# Dropping the lossless assumption in the transmittance of a periodic stack

For $N$ identical lossless periods between identical media, the transmittance $T_N$ follows from the transmittance $T_1$ of one period:

$$\frac1{T_N}=1+\left(\frac{\sin N\phi}{\sin\phi}\right)^2\left(\frac1{T_1}-1\right),$$

where $\cos\phi$ is half the trace of the unit-cell matrix. I drop the word "lossless" and keep everything else. My questions are which step of the derivation breaks, what the first correction is, and how large it becomes in a model of a porous silicon multilayer in air at 1300 nm.

## Conventions

- Light falls at normal incidence on flat, isotropic, non-magnetic layers. The medium on both sides is air with index 1.
- The time factor is $e^{-i\omega t}$, so an absorbing layer has the index $n_j+i\kappa_j$ with $\kappa_j>0$.
- $k_0=2\pi/\lambda$ is the vacuum wavenumber, $d_j$ a layer thickness and $\delta_j=k_0n_jd_j$ the phase of a layer.
- $r$ and $t$ are the amplitude ratios at the entrance and exit faces, with $R=|r|^2$ and $T=|t|^2$. The absorptance is $\mathcal A=1-R-T$.

The matrix of a layer takes the tangential fields $(E,Z_0H)$ at its exit face to those at its entrance face, $Z_0$ being the vacuum impedance:

$$M_j=\begin{pmatrix}\cos\delta_j&-\dfrac{i}{n_j}\sin\delta_j\\[4pt]-in_j\sin\delta_j&\cos\delta_j\end{pmatrix},\qquad \det M_j=1 .$$

With absorption, $n_j$ becomes $n_j+i\kappa_j$ here and inside $\delta_j$. The determinant stays 1.

## The part that survives absorption

Let $M$ be the matrix of one period. The fields are $(1+r,\,1-r)$ at the entrance and $(t,t)$ at the exit, so

$$1+r=(M_{11}+M_{12})\,t,\qquad 1-r=(M_{21}+M_{22})\,t .$$

Half the sum and half the difference give

$$\frac1t=\frac{M_{11}+M_{12}+M_{21}+M_{22}}2,\qquad \frac rt=\frac{M_{11}+M_{12}-M_{21}-M_{22}}2 .$$

Because $\det M=1$, the Cayley–Hamilton theorem reads $M^2=2\cos\phi\,M-I$. Induction on $N$ then gives

$$M^N=U_{N-1}M-U_{N-2}I,\qquad U_{N-1}=\frac{\sin N\phi}{\sin\phi}.$$

Where $\sin\phi=0$, I read $U_{N-1}$ as its limit, which is the value of the Chebyshev polynomial in $\cos\phi$. The identity matrix drops out of $r/t$, and half the trace of $M^N$ is $\cos N\phi$. With $s=i(M_{12}+M_{21})/2$ I therefore have

$$\frac1{t_N}=\cos N\phi-iU_{N-1}s,\qquad \frac{r_N}{t_N}=U_{N-1}\frac{r_1}{t_1}.$$

No step so far required real indices. With absorption $\phi$ is complex, and the second relation gives

$$\frac{R_N}{T_N}=|U_{N-1}|^2\,\frac{R_1}{T_1}.$$

So the periodicity fixes the ratio of reflectance to transmittance, with or without loss.

## The step that needs losslessness

To turn this ratio into a statement about $T$ alone, I must remove $R$. From the expressions for $1/t$ and $r/t$,

$$\frac1T-\frac RT=\operatorname{Re}\left[(M_{11}+M_{12})(M_{21}+M_{22})^*\right].$$

For real indices the diagonal elements of $M$ are real and the off-diagonal ones imaginary. The right side is then $M_{11}M_{22}-M_{12}M_{21}=\det M=1$. This is $R+T=1$, and it turns the ratio law into the closed transmittance.

With absorption, $R/T=1/T-1-\mathcal A/T$. Inserting this for one period and for $N$ periods gives

$$\frac1{T_N}=1+|U_{N-1}|^2\left(\frac1{T_1}-1\right)+\left[\frac{\mathcal A_N}{T_N}-|U_{N-1}|^2\frac{\mathcal A_1}{T_1}\right].$$

The square bracket is what the lossless formula leaves out. Making $\phi$ complex does not restore it.

## First correction from the transmission phase

I don't need to integrate the absorbed power. The function $q_N=1/t_N$ is analytic in the layer indices, and $|q_N|\ge1$ for real indices, so $\ln q_N$ is analytic near them. Let $\theta_N=\arg t_N$ be the transmission phase of the lossless stack and $T_N^{(0)}$ its transmittance. Then

$$\ln q_N=-\tfrac12\ln T_N^{(0)}-i\theta_N .$$

I define the directional derivative at fixed thicknesses and constant $\kappa_j$,

$$\mathcal D=\sum_j\kappa_j\frac{\partial}{\partial n_j},$$

where the sum runs over the distinct layers of the period and each index changes in all periods together. The shift $n_j\to n_j+i\kappa_j$ changes $\ln q_N$ by $i\mathcal D\ln q_N$ to first order. The real part of this change is $\mathcal D\theta_N$, so

$$\ln T_N=\ln T_N^{(0)}-\Lambda_N+O(\kappa^2),\qquad \Lambda_N=2\,\mathcal D\theta_N .$$

The first-order loss is thus twice the sensitivity of the lossless transmission phase to the indices, weighted with $\kappa_j$.

## Closed form for $N$ periods

For real indices $\cos N\phi$ and $U_{N-1}s$ are real, and

$$\tan\theta_N=\frac{U_{N-1}s}{\cos N\phi}.$$

Differentiation gives

$$\mathcal D\theta_N=T_N^{(0)}\left[\cos N\phi\;\mathcal D(U_{N-1}s)-U_{N-1}s\;\mathcal D\cos N\phi\right].$$

I insert

$$\mathcal DU_{N-1}=\frac{N\cos N\phi-U_{N-1}\cos\phi}{\sin\phi}\,\mathcal D\phi,\qquad \mathcal D\cos N\phi=-N\sin N\phi\,\mathcal D\phi .$$

The two terms with the factor $N$ combine through $\cos^2N\phi+\sin^2N\phi=1$. The result is

$$\boxed{\Lambda_N=\frac{T_N^{(0)}}{\sin\phi}\left[2Ns\,\mathcal D\phi+\sin(2N\phi)\left(\mathcal Ds-s\cot\phi\,\mathcal D\phi\right)\right]}$$

for $\sin\phi\neq0$, with band edges taken as limits.

A stack whose layers all have index 1 before loss is added checks the factor of 2. There $s=\sin\phi$ and $T_N^{(0)}=1$, the round bracket vanishes, and $\Lambda_N=2N\mathcal D\phi$. This equals $2k_0\sum\kappa d$ over the whole stack, the single-pass attenuation.

At a transmission resonance $N\phi=m\pi$ with $\sin\phi\ne0$, $U_{N-1}=0$ and $T_N^{(0)}=1$, so

$$\Lambda_N=\frac{2Ns\,\mathcal D\phi}{\sin\phi}.$$

## A two-layer period with a common loss ratio

One period is a high-index layer H followed by a low-index layer L. I give both the same phase $\delta$ and the same ratio $\beta=\kappa_j/n_j$. With

$$\rho=\frac12\left(\frac{n_H}{n_L}+\frac{n_L}{n_H}\right),\qquad \sigma=n_H+\frac1{n_H}+n_L+\frac1{n_L},$$

the product $M_HM_L$ gives

$$\cos\phi=1-(1+\rho)\sin^2\delta,\qquad s=\frac\sigma4\sin2\delta .$$

The derivative $\mathcal D$ changes both indices by the same fraction. Hence $\mathcal D\rho=0$ and $\mathcal D\delta=\beta\delta$, which gives

$$\mathcal D\phi=\frac{(1+\rho)\,\beta\delta\sin2\delta}{\sin\phi}.$$

Using $\sin^2\phi=(1-\cos\phi)(1+\cos\phi)$ and $1-\cos\phi=(1+\rho)\sin^2\delta$, I get at a resonance

$$\Lambda_N=\frac{2N\sigma\beta\delta\cos^2\delta}{1+\cos\phi}.$$

The resonance next to the first stop band, on its small-$\delta$ side, has $\phi=\pi-\pi/N$. Its layer phase follows from

$$\sin^2\delta=\frac{2\cos^2(\pi/2N)}{1+\rho},\qquad 0<\delta<\frac\pi2,$$

and its correction is

$$\Lambda_N=\frac{N\sigma\beta\delta\cos^2\delta}{\sin^2(\pi/2N)}.$$

The single-pass attenuation of the same layers is $4N\beta\delta$. Their ratio,

$$g=\frac{\sigma\cos^2\delta}{4\sin^2(\pi/2N)},$$

measures how much the resonance amplifies the loss.

## The stop-band centre

The same wavelength can also sit at the centre of the stop band. Then both layers are quarter-wave layers, $\delta=\pi/2$, and $\cos\phi=-\rho$. I write $\phi=\pi+i\gamma$ with $\cosh\gamma=\rho$, so $\gamma=\ln(n_H/n_L)$. At this point

$$s=0,\qquad \mathcal D\phi=0,\qquad \mathcal Ds=-\frac{\pi\sigma\beta}4,\qquad T_N^{(0)}=\frac1{\cosh^2N\gamma}.$$

The boxed formula reduces to

$$\Lambda_N=\frac{\pi\sigma\beta}{2}\,\frac{\tanh N\gamma}{\sinh\gamma}.$$

As $N$ grows, this first-order term tends to a constant, whereas the single-pass attenuation $2\pi N\beta$ keeps growing.

## Size in the model at 1300 nm

I describe the porous layers as homogeneous films with assumed indices $n_H=$ 2.2 and $n_L=$ 1.5, and with an assumed loss ratio $\beta=$ 5 × 10⁻⁴. The numbers below belong to this model. They correspond to $\kappa_H=$ 0.00110 and $\kappa_L=$ 7.50 × 10⁻⁴. The absorption coefficient $4\pi\kappa_H/\lambda$ of the H layer is 106 cm⁻¹. The stack has 10 periods.

I compare two designs for the same wavelength: the resonance next to the stop band and the stop-band centre. The last two rows come from $1/t_N=\cos N\phi-iU_{N-1}s$ with the complex indices inserted in $\phi$ and $s$, without expanding in $\beta$.

| Quantity | Resonance | Stop-band centre |
|---|---|---|
| $d_H$ (nm) | 125 | 148 |
| $d_L$ (nm) | 183 | 217 |
| Lossless $T_N^{(0)}$ | 1 | 0.00188 |
| Single-pass attenuation | 0.0265 | 0.0314 |
| First correction $\Lambda_N$ | 0.0775 | 0.00964 |
| Full $-\ln(T_N/T_N^{(0)})$ | 0.0765 | 0.00968 |
| Full $T_N$ | 0.926 | 0.00187 |

At the resonance the correction is $g=$ 2.93 times the single-pass attenuation. At the stop-band centre the corresponding ratio is 0.307. The single-pass estimate is therefore too low in the first design and too high in the second.

## Why a complex phase alone does not repair the formula

A tempting shortcut is to keep the lossless formula, insert the absorbing $T_1$, and replace the squared sine ratio by $|U_{N-1}|^2$ with complex $\phi$. At a resonance the real-index value of $U_{N-1}$ is zero. Absorption changes it to $i\mathcal DU_{N-1}$ in first order, so $|U_{N-1}|^2$ is of second order in $\kappa$. The shortcut misses the whole first-order correction.

For the resonance design it predicts $1-T_N=$ 0.00107, while the full value is 0.0736. The missing part is in the square bracket found above. Since $R_N/T_N$ is also of second order, energy balance gives $\mathcal A_N=\Lambda_N+O(\kappa^2)$. To first order, the transmittance lost at the resonance is absorbed.

## The next term at the resonance

The second-order part of $\ln q_N$ is $-\frac12\mathcal D^2\ln q_N$. Taking its real part adds $-\frac12\mathcal D^2\ln T_N^{(0)}$ to $\ln T_N$. At a resonance the lossless formula gives

$$\mathcal D^2\ln T_N^{(0)}=-2(\mathcal DU_{N-1})^2\left(\frac1{T_1^{(0)}}-1\right).$$

Here $(\mathcal DU_{N-1})^2=\Lambda_N^2/(4s^2)$, and $1/T_1^{(0)}-1=s^2-\sin^2\phi$. Therefore

$$\ln T_N=-\Lambda_N+\frac{\Lambda_N^2}{4}\left(1-\frac{\sin^2\phi}{s^2}\right)+O(\kappa^3).$$

The second term is non-negative and at most $\Lambda_N^2/4$. In the model it equals 0.00106, compared with $\Lambda_N=$ 0.0775. The two terms together give $-\ln T_N=$ 0.0764, which I can compare with the full value in the table.

The plot below shows $-\ln T_N$ and its estimates against the loss ratio $\beta$ for the resonance design, with $N=$ 10, $n_H=$ 2.2, $n_L=$ 1.5 and the layer thicknesses held fixed. The first correction is tangent to the full curve at $\beta=0$ and then rises above it, while the second-order term removes most of the difference. The single-pass attenuation is too low from the start, and the shortcut with complex $\phi$ begins with zero slope.

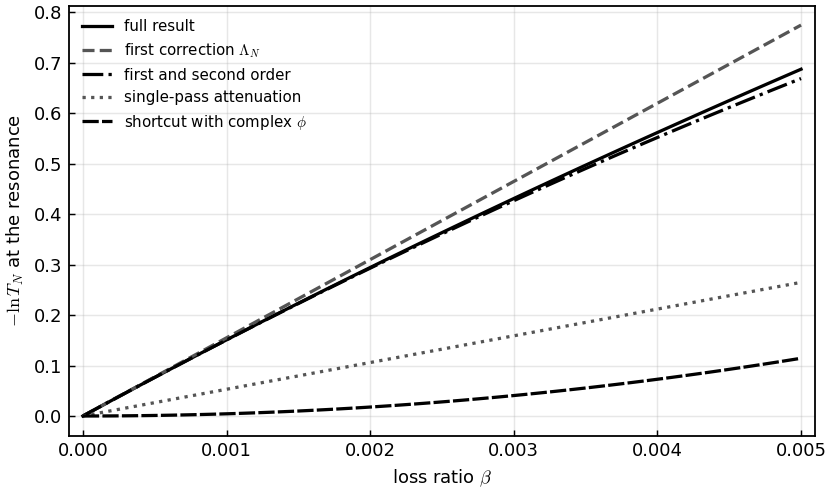

## How the requirement tightens with the number of periods

I keep the indices and $\beta$ fixed and readjust $\delta$ so that the wavelength stays on the resonance next to the stop band. For large $N$, $\sin(\pi/2N)\to\pi/2N$ and $\delta$ tends to the band-edge value $\delta_e$ with $\sin^2\delta_e=2/(1+\rho)$. The coefficient of the first-order term then obeys

$$\frac{\Lambda_N}{N^3}\to\frac{4\sigma\beta\delta_e}{\pi^2}\,\frac{\rho-1}{\rho+1}.$$

This is a statement about the coefficient linear in $\beta$. Using that term alone for $T_N$ also requires $\Lambda_N\ll1$, so $\beta$ must fall as $N$ rises.

Going from 10 to 20 periods multiplies $\Lambda_N$ by 5.76. This is below the factor 8 of the cubic limit.

I can also turn the correction into a condition on the material. To keep the first-order loss at the 10-period resonance below 1 percent, the model needs $\beta<$ 6.45 × 10⁻⁵, or $\kappa_H<$ 1.42 × 10⁻⁴. For this design, that is what "lossless" means at the chosen tolerance.